\section*{Steam threshold for an alumina catalyst: the mole-change assumption}

Hydrolysis of CF$_4$ over alumina produces HF, which can convert the catalyst to AlF$_3$:
\begin{equation}
\mathrm{Al_2O_3 + 6\,HF \rightleftharpoons 2\,AlF_3 + 3\,H_2O}.
\end{equation}
Take ideal gases and pure solids of unit activity, and let $p_i$ denote partial pressure divided by the standard pressure of 1 bar. The reaction quotient is $Q=p_{\mathrm{H_2O}}^3/p_{\mathrm{HF}}^6$. Fluorination is driven backwards when $Q>K$, so alumina is stable against AlF$_3$ when
\begin{equation}
p_{\mathrm{H_2O}} > K^{1/3}p_{\mathrm{HF}}^2 .
\end{equation}

\subsection*{Where the assumption enters}

Let $y$ and $w$ be the mole fractions of CF$_4$ and steam in the total feed, steam included. The feed contains no HF, and its remaining gases are inert. The total pressure is assumed constant at 1 bar. Complete hydrolysis follows
\begin{equation}
\mathrm{CF_4 + 2\,H_2O \rightarrow CO_2 + 4\,HF}.
\end{equation}
Per mole of feed, the product gas holds $4y$ moles of HF and $w-2y$ moles of steam. If the total is still counted as one mole, these amounts are also the values of $p_i$, and the threshold is
\begin{equation}
w_0 = 2y + K^{1/3}(4y)^2 .
\end{equation}
The assumption is therefore made in the step from moles to partial pressures.

\subsection*{Dropping it}

Three moles of reactants give five moles of products, so the total grows from 1 to $1+2y$. The partial pressures become
\begin{equation}
p_{\mathrm{HF}}=\frac{4y}{1+2y},\qquad
p_{\mathrm{H_2O}}=\frac{w-2y}{1+2y}.
\end{equation}
Expansion dilutes both gases, but HF enters the criterion squared. After multiplication by $1+2y$, one factor remains in the denominator:
\begin{equation}
w > w_1 = 2y+\frac{K^{1/3}(4y)^2}{1+2y}.
\end{equation}
Expanding $1/(1+2y)=1-2y+\dots$ at fixed $K$ gives the first correction:
\begin{equation}
w_1 = w_0 - 2y\,K^{1/3}(4y)^2 + O(y^4).
\end{equation}
It is negative: the simple formula asks for more steam than the criterion requires.

\subsection*{Size during the surge}

Treat the surge as a plateau with 2\% CF$_4$ at 1050 K, and take an assumed equilibrium constant $K=8$ at that temperature. The thresholds below belong to this model.

\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Steam in feed (mol\%) \\
\hline
Simple threshold $w_0$ & 5.280 \\
With first correction & 5.229 \\
With full mole change, $w_1$ & 5.231 \\
\hline
\end{tabular}
\end{center}

The first correction lowers the threshold by 0.0512 percentage points, or 0.97\% of $w_0$.

Part of this result does not depend on the assumed $K$. The steam needed beyond the $2y$ consumed by hydrolysis shrinks by the fraction
\begin{equation}
\frac{w_0-w_1}{w_0-2y}=\frac{2y}{1+2y},
\end{equation}
which is 3.85\% here. Since $w_0$ also contains the positive term $2y$, the relative change of the whole threshold is smaller than this fraction for every positive $K$.

The CF$_4$ fraction $y$ is varied in the plot of the steam thresholds, with $K=8$ and the total pressure held fixed. The simple threshold $w_0$ rises increasingly above $w_1$ as $y$ grows, while the first correction follows $w_1$ closely at small $y$ and then falls slightly below it.

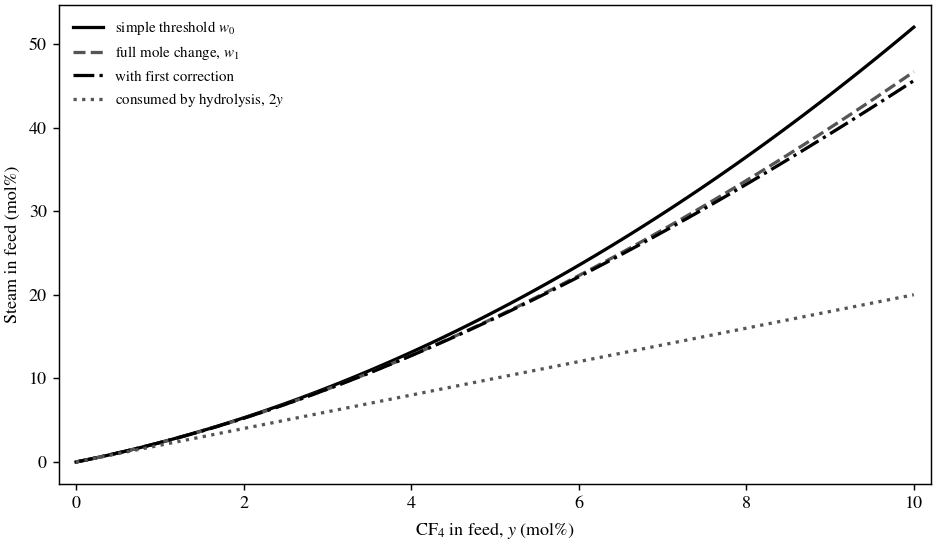

For a steam controller, setting the feed to $w_0$ thus satisfies the stability criterion with a small margin, equal to $w_0-w_1=0.0492$ percentage points in this model.